# Reading an inductance from trapezoidal ringing

An inductor $L$ carries a current $I_0$ until a switch opens at $t=0$. The current then circulates through the switch's leakage resistance $R$ = 1 MΩ alone. With constant $L$ and $R$ and no capacitance, the switch voltage $v=Ri$ obeys

$$\frac{dv}{dt}=-\frac{v}{\tau},\qquad \tau=\frac{L}{R}.$$

A simulator applies the trapezoidal rule with a fixed step $h$ = 1 ns, starting just after the opening from $v_0=RI_0$. The readings below were made for this exercise; rounding leaves each uncertain by up to $\delta$ = 0.005 V.

| Step $n$ | 10 | 11 | 41 | 80 |
|---|---|---|---|---|
| $v_n$ (V) | 4.14 | −4.07 | −2.31 | 1.11 |

Find $L$ and $I_0$, with error bounds.

## Why the samples alternate

The rule averages the slopes at both ends of a step:

$$v_{n+1}-v_n=-\frac{h}{2\tau}(v_n+v_{n+1}).$$

Hence $v_n=g^nv_0$, with the amplification factor

$$g=\frac{1-h/(2\tau)}{1+h/(2\tau)}.$$

For $h>2\tau$, $g$ is negative, and it tends to $-1$ as $h/\tau\to\infty$. Writing $g=-e^{-\lambda}$ gives $\lambda=2\,\mathrm{artanh}(2\tau/h)$. The number of steps over which the alternation falls by a factor $e$ is therefore

$$N_e=\frac1\lambda=\frac{h}{4\tau}-\frac{\tau}{3h}+\dots,$$

which approaches $h/(4\tau)$ for $h\gg\tau$.

## Inverting the readings

Two readings at steps $p$ and $q=p+m$ give

$$\lambda=\frac1m\ln\frac{|v_p|}{|v_q|},\qquad L=\frac{Rh}{2}\tanh\frac\lambda2,\qquad I_0=\frac{|v_p|\,e^{p\lambda}}{R},$$

where $I_0$ is positive because the even samples are. Magnitudes alone leave an ambiguity, since replacing $\tau$ by $h^2/(4\tau)$ turns $g$ into $-g$. The alternating signs select the branch $\tau<h/2$ used here.

Steps 10 and 80 yield $\lambda$ = 0.0188, $\tau$ = 4.70 ps, $L$ = 4.70 µH and $I_0$ = 5.00 µA. These values predict −2.311 V at step 41, matching that unused reading within $\delta$.

## How the errors carry through

Treat $R$ and $h$ as known. Differentiating the inversion formulas gives

$$d\lambda=\frac1m\left(\frac{d|v_p|}{|v_p|}-\frac{d|v_q|}{|v_q|}\right),\qquad \frac{dL}{L}=\frac{d\lambda}{\sinh\lambda}.$$

In the worst case the two magnitudes err in opposite directions. To first order in $\delta$,

$$\frac{\Delta L}{L}=\frac{\delta}{m\sinh\lambda}\left(\frac1{|v_p|}+\frac1{|v_q|}\right).$$

Likewise, $\ln(RI_0)=(q\ln|v_p|-p\ln|v_q|)/m$ gives

$$\frac{\Delta I_0}{I_0}=\frac{\delta}{m}\left(\frac q{|v_p|}+\frac p{|v_q|}\right).$$

The bounds are 0.43% for $L$ and 0.20% for $I_0$. The adjacent steps 10 and 11 instead give $L$ = 4.3 µH with a bound of 14%: for $m=1$ and $h\gg\tau$, relative reading errors are multiplied by $1/\sinh\lambda\approx N_e$.

To choose the spacing, fix $p$ and put $u=m\lambda$. Since $|v_q|=|v_p|e^{-u}$, the bound on $L$ is proportional to $(1+e^u)/u$. Its minimum satisfies $(u-1)e^u=1$, so $u$ = 1.28, or about 68 steps here.

The bound on $L$ exceeds the bound on $I_0$ at every spacing $m$, as the plot shows for fixed $p$ = 10, $|v_p|$ = 4.14 V, $\delta$ = 0.005 V and $\lambda$ = 0.0188, with $|v_q|=|v_p|e^{-m\lambda}$. Both bounds first fall as the decay between the readings outgrows the rounding error, then rise as the later reading becomes small. The marked points belong to steps 10 and 80, whose spacing of 70 steps lies close to the minimum of both curves.

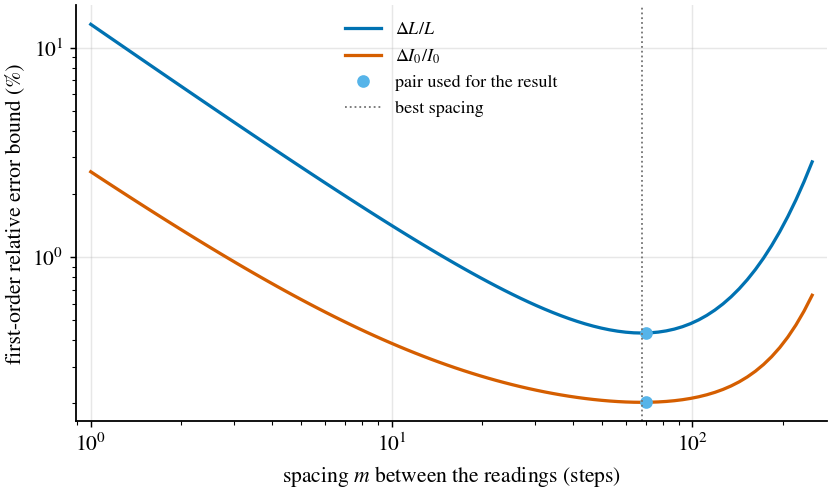

## Result

The readings were generated from the assumed model values 4.7 µH and 5 µA. Both lie within the inferred intervals, $L$ = (4.70 ± 0.02) µH and $I_0$ = (5.00 ± 0.01) µA.

The circuit's solution $v_0e^{-t/\tau}$ keeps its sign and decays with a time constant of 4.70 ps. The simulated alternation is thus numerical error, and it needs $N_e$ = 53.2 steps, or 53.2 ns, to fall by $e$. Removing the sign changes requires $g\ge0$, that is, $h\le2\tau$ = 9.40 ps.